How is the Kramers–Heisenberg–Dirac cross section derived, and how can one formula give both Rayleigh and Thomson scattering?

I want to calculate non-resonant light scattering by an atom or molecule, starting from the minimal-coupling Hamiltonian. That Hamiltonian has an A·p term and an A² term, but the result I am after is a sum over states with dipole matrix elements and no trace of A². Where does that term go?

I am also unsure which frequency belongs in the second denominator, which tensor index goes with the scattered polarisation, and whether the cross section carries ωω′³ or ω′⁴ (ω incident, ω′ scattered). Could someone go through the steps, take the low- and high-frequency limits, and put in numbers for a Na atom at 1064 nm with the D lines dominating the sum?

Answer

The A² term cancels against a piece of the second-order A·p term, by a sum rule. What remains is the dipole tensor (15) below, and the photon cross section (17) carries ωω′³.

1. Premises and conventions

Premise 1. The scatterer consists of nonrelativistic particles, labelled ν, with charges q_ν, masses m_ν, positions x_ν and momenta p_ν. They are bound near the origin, and the scatterer does not recoil. A nucleus that is held fixed counts as a source of potential and not as a particle. The Hamiltonian is

H₀ = Σ_ν p_ν²/(2m_ν) + U,

where U depends on positions and spins and is at most linear in the momenta, so it may contain spin–orbit coupling. The eigenstates |n⟩, with energies E_n, form a complete set. A sum over n includes an integral over any continuum.

Premise 2. Light couples through the substitution p_ν → p_ν − q_νA in the Coulomb gauge. Both wavelengths are taken to be so long compared with the scatterer that A is replaced by its value at the origin (electric dipole approximation). The coupling of spins to the magnetic field of the light is left out.

Premise 3. The amplitude is calculated to second order in A, and the rate follows from Fermi's golden rule. The scattered photon occupies a mode different from the incident one.

Premise 4. The light is off resonance: every energy denominator that comes with a nonzero numerator is large compared with the level widths, which are set to zero.

The units are SI. The indices r, s, t are Cartesian, and ω_ni = (E_n − E_i)/ħ. As a label, i is the initial state; as a factor, it is the imaginary unit. A dot product implies no complex conjugation, which is written with a star.

The incident photon has frequency ω and unit polarisation vector u, and the scattered photon has ω′ and u′. The scatterer goes from |i⟩ to |f⟩. Energy conservation gives

ω′ = ω − ω_fi, and hence ω_ni + ω′ = ω_nf + ω.   (1)

Elastic scattering with no change of state is the case f = i. Raman scattering is the case f ≠ i, called Stokes for ω_fi > 0 and anti-Stokes for ω_fi < 0.

2. The interaction

Because H₀ is quadratic in the momenta, its expansion under p_ν → p_ν − q_νA stops at second order:

H = H₀ + H_field − A·J + (K/2)A²,   (2)

J = Σ_ν q_ν ∂H₀/∂p_ν,   K = Σ_ν q_ν²/m_ν.   (3)

If U is free of momenta, −A·J is the A·p term of the question.

Define the dipole operator μ = Σ_ν q_ν x_ν. The canonical commutation relations give [H₀, x_ν] = −iħ ∂H₀/∂p_ν, so J = (i/ħ)[H₀, μ]. Between eigenstates this reads

⟨l|J|n⟩ = iω_ln ⟨l|μ|n⟩.   (4)

By Premise 1, J equals Σ_ν q_ν p_ν/m_ν plus terms that contain no momentum. Those terms commute with μ, which leaves

[μ_r, J_s] = iħK δ_rs.   (5)

Quantise the field in a box of volume V with periodic boundary conditions. At the origin,

A = Σ_modes A₀ (u a + u* a†),   A₀ = √(ħ/(2ε₀ωV)),   (6)

where each mode has its own ω, u and annihilation operator a. Absorption thus brings in u and emission brings in u*. I write A₀′ for the amplitude of the scattered mode.

3. The amplitude to second order

The initial state |I⟩ is |i⟩ with one photon in the incident mode. The final state |F⟩ is |f⟩ with one photon in the scattered mode. The A² term connects them directly, whereas A·J changes the photon number by one and has to act twice:

T = ⟨F|(K/2)A²|I⟩ + Σ_X ⟨F|A·J|X⟩⟨X|A·J|I⟩/(E_I − E_X).   (7)

Here X runs over states of scatterer plus field. One photon must be removed and one created, which gives three contributions.

(a) The direct term. A² contains the product of the incident annihilation operator and the scattered creation operator twice, which cancels the factor 1/2. It does not act on the scatterer, so it contributes

A₀A₀′ K (u′*·u) δ_fi.

(b) Absorption first. The intermediate state is |n⟩ with no photon, and E_I − E_X = −ħ(ω_ni − ω). The contribution is

−(A₀A₀′/ħ) Σ_n ⟨f|u′*·J|n⟩⟨n|u·J|i⟩/(ω_ni − ω).

(c) Emission first. The intermediate state is |n⟩ with both photons, and E_I − E_X = −ħ(ω_ni + ω′). By (1) this equals −ħ(ω_nf + ω), so the contribution is

−(A₀A₀′/ħ) Σ_n ⟨f|u·J|n⟩⟨n|u′*·J|i⟩/(ω_nf + ω).

Adding the three, and writing u′*·M·u for Σ_rs u′_r* M_rs u_s, we have

T = −A₀A₀′ u′*·M·u,   (8)

M_rs = (1/ħ) Σ_n [⟨f|J_r|n⟩⟨n|J_s|i⟩/(ω_ni − ω) + ⟨f|J_s|n⟩⟨n|J_r|i⟩/(ω_nf + ω)] − K δ_rs δ_fi.   (9)

The last term of (9) is the A² term.

4. Conversion to dipole matrix elements

For fixed r and s, abbreviate

P_n = ⟨f|μ_r|n⟩⟨n|μ_s|i⟩,   Q_n = ⟨f|μ_s|n⟩⟨n|μ_r|i⟩.

By (4), each product of two J elements equals the corresponding product of dipole elements times (iω_fn)(iω_ni) = ω_nf ω_ni. Therefore

M_rs = (1/ħ) Σ_n ω_ni ω_nf [P_n/(ω_ni − ω) + Q_n/(ω_nf + ω)] − K δ_rs δ_fi.   (10)

Now multiply the two denominators together. Since ω_ni − ω_nf = ω_fi = ω − ω′,

(ω_ni − ω)(ω_nf + ω) = ω_ni ω_nf + ω(ω − ω′) − ω² = ω_ni ω_nf − ωω′.

So ω_ni ω_nf in (10) can be replaced by ωω′ + (ω_ni − ω)(ω_nf + ω). The second piece cancels one denominator in each term:

M_rs = (ωω′/ħ) Σ_n [P_n/(ω_ni − ω) + Q_n/(ω_nf + ω)]
   + (ω/ħ) Σ_n (P_n − Q_n)
   + (1/ħ) Σ_n (ω_nf P_n + ω_ni Q_n) − K δ_rs δ_fi.   (11)

The second line vanishes, because the states are complete and the components of μ commute:

Σ_n (P_n − Q_n) = ⟨f|[μ_r, μ_s]|i⟩ = 0.   (12)

For the third line, insert the complete set into the two halves of the commutator [μ_s, J_r] and use (4):

⟨f|μ_s J_r|i⟩ = i Σ_n ω_ni Q_n,   ⟨f|J_r μ_s|i⟩ = −i Σ_n ω_nf P_n.

By (5) their difference is iħK δ_rs δ_fi, so

Σ_n (ω_nf P_n + ω_ni Q_n) = ħK δ_rs δ_fi.   (13)

For f = i and r = s this is the Thomas–Reiche–Kuhn sum rule. It makes the third line of (11) vanish, and that is where the A² term goes. We are left with

M_rs = ωω′ α_rs,   (14)

where α is the Kramers–Heisenberg–Dirac scattering tensor:

α_rs = (1/ħ) Σ_n [⟨f|μ_r|n⟩⟨n|μ_s|i⟩/(ω_ni − ω) + ⟨f|μ_s|n⟩⟨n|μ_r|i⟩/(ω_nf + ω)].   (15)

The first index, r, is contracted with the conjugated scattered polarisation, and the second, s, with the incident polarisation. By (1), the second denominator may be written as either ω_nf + ω or ω_ni + ω′.

If the states have definite parity, a selection rule follows. The operator μ is odd, so a contributing state n has parity opposite to that of both i and f. The tensor therefore vanishes unless i and f have the same parity.

5. The cross section

From (6), A₀A₀′ = ħ/(2ε₀V√(ωω′)). Combining this with (8) and (14) gives

T = −[ħ√(ωω′)/(2ε₀V)] u′*·α·u.   (16)

For one scattered polarisation, the number of modes with wave number between k′ and k′ + dk′ and direction in the solid angle dΩ is V k′² dk′ dΩ/(2π)³. With k′ = ω′/c, the number per unit photon energy is

ρ = V ω′² dΩ/((2π)³ħc³).

The golden rule gives the rate dΓ = (2π/ħ)|T|²ρ. One photon in the box is a flux c/V, and the photon cross section is the rate divided by that flux:

dσ/dΩ = (V/c) × (2π/ħ) × [ħ²ωω′/(4ε₀²V²)] × [Vω′²/(8π³ħc³)] × |u′*·α·u|².

The volume and the explicit factors of ħ cancel, and the numerical factors combine to 1/(16π²):

dσ/dΩ = ωω′³ |u′*·α·u|²/((4πε₀)²c⁴).   (17)

Equations (15) and (17) are the result, valid under Premises 1–4. One factor ωω′ comes from the squared amplitude and ω′² from the density of modes.

Equation (17) counts photons. Each scattered photon carries ħω′ and each incident one ħω, so the scattered power per solid angle divided by the incident irradiance is (ω′/ω) dσ/dΩ. That power cross section carries ω′⁴.

If the initial level is an incoherent mixture of degenerate states and the final state is not resolved, the rates add: average (17) over i and sum it over f.

Two angular sums are needed for total cross sections. Let u be real, and let θ be the angle between u and the scattering direction. That direction and two real scattered polarisations form an orthonormal triad. Summing over the two polarisations therefore gives

Σ (u′·u)² = sin²θ,   Σ |u′×u|² = 2 − sin²θ = 1 + cos²θ.   (18)

Their integrals over all directions are 8π/3 and 16π/3 respectively.

6. The two limits

Low frequency. Take f = i, so that ω′ = ω and Q_n = P_n*. Suppose that ω ≪ |ω_ni| for every state n connected to i by a dipole element. Then (15) tends to the static polarisability

α_rs(0) = (2/ħ) Σ_n Re(P_n)/ω_ni,

which does not depend on ω. Equation (17) becomes Rayleigh's law:

dσ/dΩ → ω⁴ |u′*·α(0)·u|²/((4πε₀)²c⁴).   (19)

High frequency. Suppose that ω ≫ |ω_ni| and ω ≫ |ω_nf| for the states that carry the sums, while Premise 2 still holds. In (9) both denominators then grow with ω and the numerators stay fixed. The sum drops out and the A² term remains:

M_rs → −K δ_rs δ_fi.

By (14) and (17), the cross section is (ω′/ω)|u′*·M·u|²/((4πε₀)²c⁴). It therefore tends to zero for f ≠ i, while for f = i the tensor becomes α_rs → −K δ_rs/ω².

For N electrons of charge −e and mass m_e around a fixed nucleus, K = Ne²/m_e, and

dσ/dΩ → N² r_e² |u′*·u|²,   r_e = e²/(4πε₀m_e c²).   (20)

This is Thomson scattering, with the N amplitudes adding coherently. For one electron, (18) gives the total σ_T = (8π/3) r_e².

7. A sodium-like atom with two D lines

Take a model with a fixed core and one active electron, with no nuclear spin and no static field. The ground level is an s orbital |0⟩ with two spin states. The excited levels are built from three p orbitals |x⟩, |y⟩, |z⟩ and the spin. Spin–orbit coupling splits them into j = 1/2 at frequency ω₁ (the D₁ line) and j = 3/2 at ω₂ (the D₂ line). Both levels are assumed to share one radial function, and all other states are omitted.

By rotational symmetry, ⟨r|μ_s|0⟩ = d δ_rs, and the phases can be chosen to make d real.

Let L be the orbital angular momentum in units of ħ, and let τ stand for the three Pauli matrices. In the p basis, ⟨r|L_t|s⟩ = −iε_rst, with ε the Levi-Civita symbol. From j(j + 1) = 2 + 3/4 + L·τ, the operator L·τ has the eigenvalue −2 for j = 1/2 and +1 for j = 3/2. The projectors on the two levels are thus (1 − L·τ)/3 and (2 + L·τ)/3.

The sum of P_n over one level is d² times the rs element of its projector. It is a 2 × 2 matrix between the initial and final ground-state spins (t is summed over):

j = 1/2:   Σ P_n = (d²/3)(δ_rs + iε_rst τ_t),
j = 3/2:   Σ P_n = (d²/3)(2δ_rs − iε_rst τ_t).   (21)

The sums of Q_n follow by exchanging r and s, which reverses the sign of the ε terms.

Summed over both levels, P_n and Q_n each give d²δ_rs, so the model obeys (12). The left side of (13) is 2d²ω₀δ_rs times the unit spin matrix, where ω₀ = (ω₁ + 2ω₂)/3 is the weighted centre of the doublet. I take "the D lines dominate" to mean the assumption that they exhaust the sum rule (13) for one electron. This fixes

d² = ħe²/(2m_e ω₀).   (22)

With both sum rules satisfied in the ground level, the step from (9) to (15) holds within the model.

The two ground states are degenerate, so ω′ = ω and ω_nf = ω_ni. Insert (21) into (15). The δ terms come with the sum of the two reciprocal denominators, and the ε terms with their difference:

α_rs = α_S δ_rs + iα_A ε_rst τ_t,   (23)

α_S = (2d²/(3ħ)) [ω₁/(ω₁² − ω²) + 2ω₂/(ω₂² − ω²)],   (24)

α_A = (2d²ω/(3ħ)) [1/(ω₁² − ω²) − 1/(ω₂² − ω²)].   (25)

The amplitude in (17) is then

u′*·α·u = α_S (u′*·u) + iα_A (u′*×u)·τ.

Let the incident light be linearly polarised along z, and quantise the spin along z. The vector u′*×u has no z component, so the second term contains just τ_x and τ_y and reverses the spin. The first term preserves the spin. Thus α_S describes elastic scattering with f = i, and the antisymmetric part α_A describes a Raman transition between the two spin states, with zero frequency shift.

For real u′ and either initial spin, the squared amplitudes are α_S²(u′·u)² and α_A²|u′×u|². With k = ω/c and the integrals of (18), the total cross sections are

σ_el = (8π/3) k⁴ (α_S/(4πε₀))²,   σ_flip = (16π/3) k⁴ (α_A/(4πε₀))².   (26)

If the splitting is set to zero, the two terms of (25) cancel and the spin flip disappears. Equations (22) and (24) then give α_S = e²/(m_e(ω₀² − ω²)), so

σ_el = σ_T ω⁴/(ω₀² − ω²)².   (27)

This shows both limits in one expression: it grows as ω⁴ for ω ≪ ω₀ and tends to σ_T for ω ≫ ω₀.

8. Numbers at 1064 nm

Assume the round model parameters 2πc/ω₀ = 590 nm for the centre of the doublet and ħΔ = 2 meV for its splitting, where Δ = ω₂ − ω₁. Then ω₁ = ω₀ − 2Δ/3 and ω₂ = ω₀ + Δ/3. The results below belong to this model and are not measured properties of sodium.

The photon energy is ħω = 1.165 eV and the centre of the doublet lies at ħω₀ = 2.101 eV. The light is 0.935 eV below the nearer line, so no denominator vanishes. Equation (22) gives the transition length d/e = 0.135 nm. The small parameter of Premise 2 is therefore kd/e = 8.0 × 10⁻⁴.

Equations (24) and (25) give

α_S/(4πε₀) = 35.9 Å³,
α_A/(4πε₀) = 0.0182 Å³.

At ω = 0, (24) gives α_S(0)/(4πε₀) = 24.8 Å³. The elastic cross section at the laser frequency is thus 2.09 times the value from the low-frequency law (19).

The model's elastic cross section (26) is compared here with its Rayleigh and Thomson limits, in units of σ_T and as a function of the incident wavelength, with the doublet's centre fixed at 590 nm and its splitting at 2 meV. It follows the ω⁴ law (19) at long wavelengths, already lies above that law at the marked 1064 nm, and levels off at σ_T on the short-wavelength side of the doublet. The peak between the two regimes comes from the poles of (24), and its height has no meaning, because Premise 4 fails at the lines.

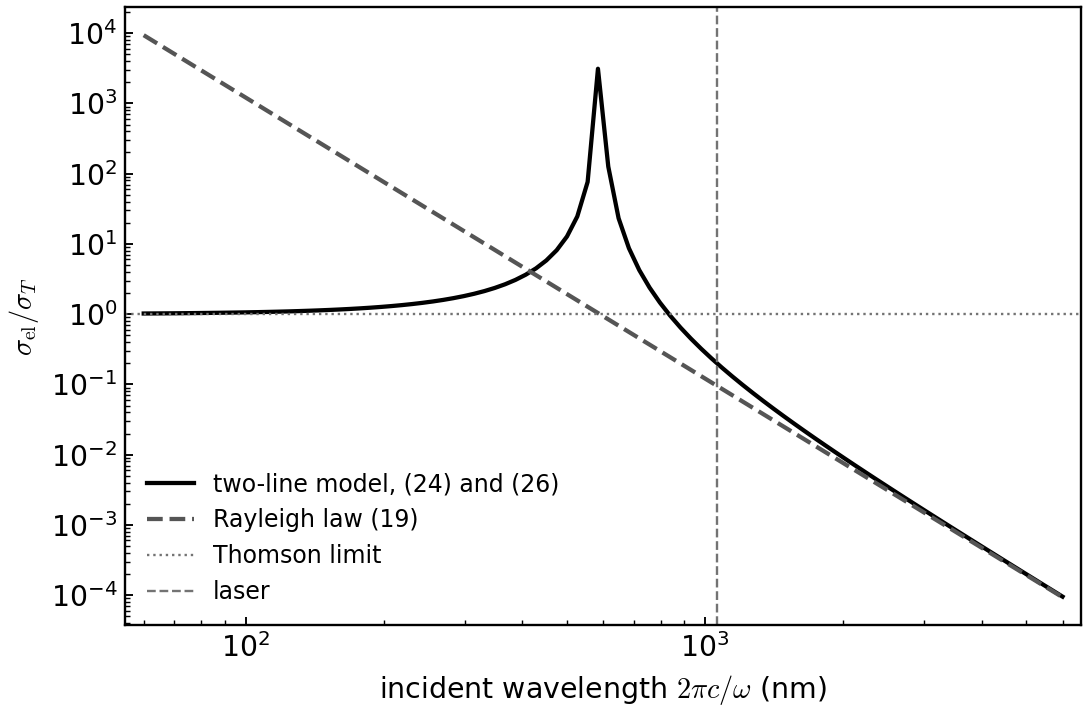

The terms of (15) with the denominator ω_nf + ω supply 22.3 % of α_S. Dropping them would multiply the elastic cross section by 0.604.

At right angles to the incident polarisation, (17) gives the elastic differential cross section

dσ/dΩ = 1.57 × 10⁻²⁶ cm²/sr.

Integrated over all directions, (26) gives

σ_el = 1.31 × 10⁻²⁵ cm²,
σ_flip = 6.78 × 10⁻³² cm².

The model atom's elastic cross section at 1064 nm is 0.197 times the Thomson value σ_T = 6.65 × 10⁻²⁵ cm², and its spin-flip cross section is smaller than the elastic one by the factor σ_flip/σ_el = 2(α_A/α_S)² = 5.2 × 10⁻⁷.